# Canonical signed digits in a 32-bit constant multiplier

## Problem

An address unit forms $A=(B+Kx)\bmod 2^n$ from a base $B$, an index $x$ and a hard-wired constant $0\le K<2^n$, with $n$ = 32. The constant is written as $K=\sum_i e_i2^i$ with digits $e_i\in\{-1,0,1\}$. The number of nonzero digits is the *weight*.

Each nonzero digit at a position $i<n$ costs one ripple-carry stage, which adds or subtracts $2^ix$ on a running sum that starts at $B$. The lowest $i$ bits pass through, so the stage has $n-i$ full-adder cells. Digits at $i\ge n$ contribute multiples of $2^n$ and are dropped. In this model each cell, adding or subtracting, dissipates an assumed energy $E_c$ = 2 fJ per address. Addresses are formed at the rate $f$ = 2 GHz.

Find the recoding of least weight and its mean weight for uniformly distributed $K$. Compare stages, cells, energy and power with plain binary, both on average and for $K$ = 2654435761.

## Result

Each $K$ has a unique representation with no two adjacent nonzero digits, the **canonical signed-digit (CSD) form**. No representation with digits $-1,0,1$ has lower weight. The mean number of nonzero digits at the positions below $n$ is

$$W_n=\frac n3+\frac19\left[1-\left(-\frac12\right)^n\right],\tag{1}$$

against $n/2$ in binary. The mean weight of the whole form is $n/3+O(1)$. The address unit needs on average 10.78 stages instead of 16.

## Solution

### 1. Construction and uniqueness

For an integer $k$, set $k_0=k$ and

$$d_i=\begin{cases}0,&k_i\text{ even},\\ 2-(k_i\bmod 4),&k_i\text{ odd},\end{cases}\qquad k_{i+1}=\frac{k_i-d_i}{2}.\tag{2}$$

For odd $k_i$ the digit $d_i=\pm1$ makes $k_i-d_i$ a multiple of 4, so $d_{i+1}=0$. For $k=K$, the bound $0\le k_{i+1}\le\lceil k_i/2\rceil$ gives $k_n\le1$. Hence $d_n$ is 0 or 1, higher digits vanish, and $K=\sum_{i=0}^n d_i2^i$.

In any form without adjacent nonzero digits, an even value has lowest digit 0. An odd value has second digit 0, so its lowest digit is congruent to it modulo 4. Rule (2) is thus forced at each position, which proves uniqueness.

### 2. Least weight

Let $w_m(k)$ count the nonzero digits among $d_0,\dots,d_{m-1}$, with $w_0=0$. For $s=\pm1$, rule (2) gives

$$w_m(2j)=w_{m-1}(j),\qquad w_m(2j+s)=1+w_{m-1}(j)\quad\text{(the latter for even }j).$$

The difference $\Delta=w_m(2j+s)-w_m(2j)$ between an odd number and an even neighbour is 0 or 1, by induction on $m$. It is 0 for $m=0$. For $m\ge1$ and even $j$ it is 1. For odd $j$, writing $2j+s=2(j+s)-s$ gives

$$\Delta=1-\left[w_{m-1}(j)-w_{m-1}(j+s)\right],$$

and the bracket is a difference of the same kind at $m-1$.

Now take any digits with $k\equiv\sum_{i<m}e_i2^i \pmod{2^m}$, and put $k'=(k-e_0)/2$. Since $\Delta\le1$,

$$w_m(k)\le|e_0|+w_{m-1}(k').$$

Repeating this for $k'$ and its successors yields $w_m(k)\le\sum_{i<m}|e_i|$. With $m=n$, the CSD form minimises the number of stages. With $m$ beyond the length of both representations, it minimises the whole weight.

### 3. Mean density

Let $p_i$ be the probability that $d_i\ne0$. Half of the constants are odd, so $p_0=1/2$.

Consider a constant with $d_i=0$, where $i\le n-2$, and flip its binary bit $i+1$. For $l<i$ this changes $k_l$ by $\pm2^{i+1-l}$, a multiple of 4, and leaves $d_l$ unchanged. It changes $k_i$ by $\pm2$, so $d_i$ stays 0, and it reverses the parity of $k_{i+1}$. The constants with $d_i=0$ therefore fall into pairs, in each of which one member has $d_{i+1}\ne0$. Since $d_i\ne0$ forces $d_{i+1}=0$,

$$p_{i+1}=\frac{1-p_i}{2}.$$

The fixed point is $1/3$, and the deviation from it is multiplied by $-1/2$ at each step:

$$p_i=\frac13+\frac16\left(-\frac12\right)^i,\qquad 0\le i<n.$$

Summing over these positions gives (1). The digit $d_n$ adds at most 1, so the whole form has mean weight $n/3+O(1)$. Each binary bit is 1 with probability $1/2$, which gives $n/2$.

### 4. Cells, energy and power

The mean number of cells in CSD form is

$$C_n=\sum_{i=0}^{n-1}(n-i)p_i=\sum_{m=1}^{n}W_m=\frac{n(n+1)}6+\frac n9+\frac1{27}\left[1-\left(-\frac12\right)^n\right],$$

against $n(n+1)/4$ in binary. A circuit with $C$ cells dissipates $E=CE_c$ per address and the power $P=Ef$. The CSD means are

$E$ = 179.6 × 2 fJ = 359 fJ,

$P$ = 359 fJ × 2 GHz = 0.718 mW.

For the given constant, rule (2) yields

$$K=2^{31}+2^{29}-2^{25}+2^{22}-2^{19}-2^{15}-2^{11}+2^9-2^6-2^4+2^0.$$

Summing $n-i$ over the nonzero positions of each form gives its cell count.

| Case | Stages | Cells | $E$ (fJ) | $P$ (mW) |
|---|---|---|---|---|
| Mean, binary | 16 | 264 | 528 | 1.06 |
| Mean, CSD | 10.8 | 180 | 359 | 0.718 |
| Given $K$, binary | 19 | 305 | 610 | 1.22 |
| Given $K$, CSD | 11 | 181 | 362 | 0.724 |

In this model, recoding lowers the mean number of stages by 32.6 % and the mean energy by 32.0 %. By the formulas for $W_n$ and $C_n$, both fractional savings tend to $1/3$ as $n\to\infty$.

Both savings rise from zero at $n=1$ and come close to this limit already for short words, as the plot of $1-2W_n/n$ for the stages and $1-4C_n/[n(n+1)]$ for the energy shows, with one step for each integer $n$. At $n=8$ they have reached 30.6 % and 28.2 %. The energy saving lags because the longest stage, at position $0$, is needed for half of all constants in either form.

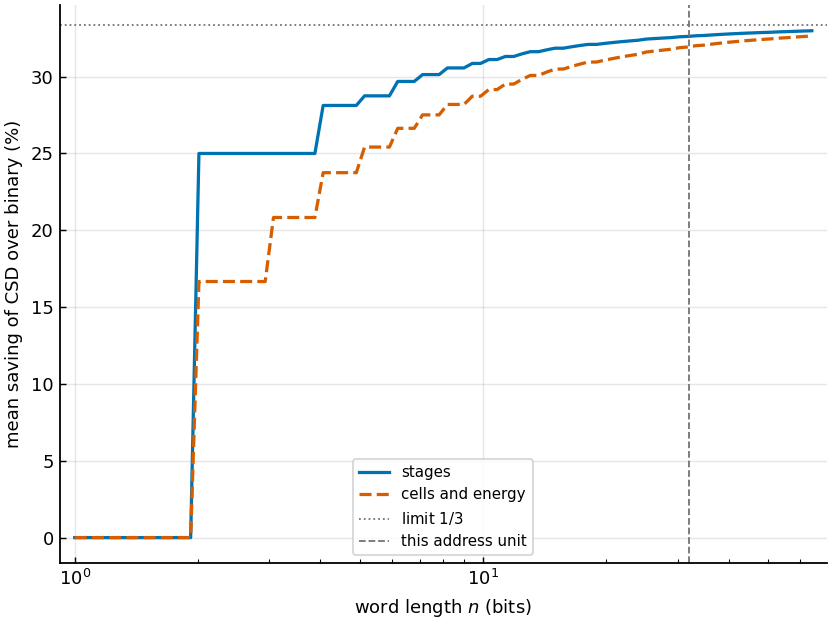

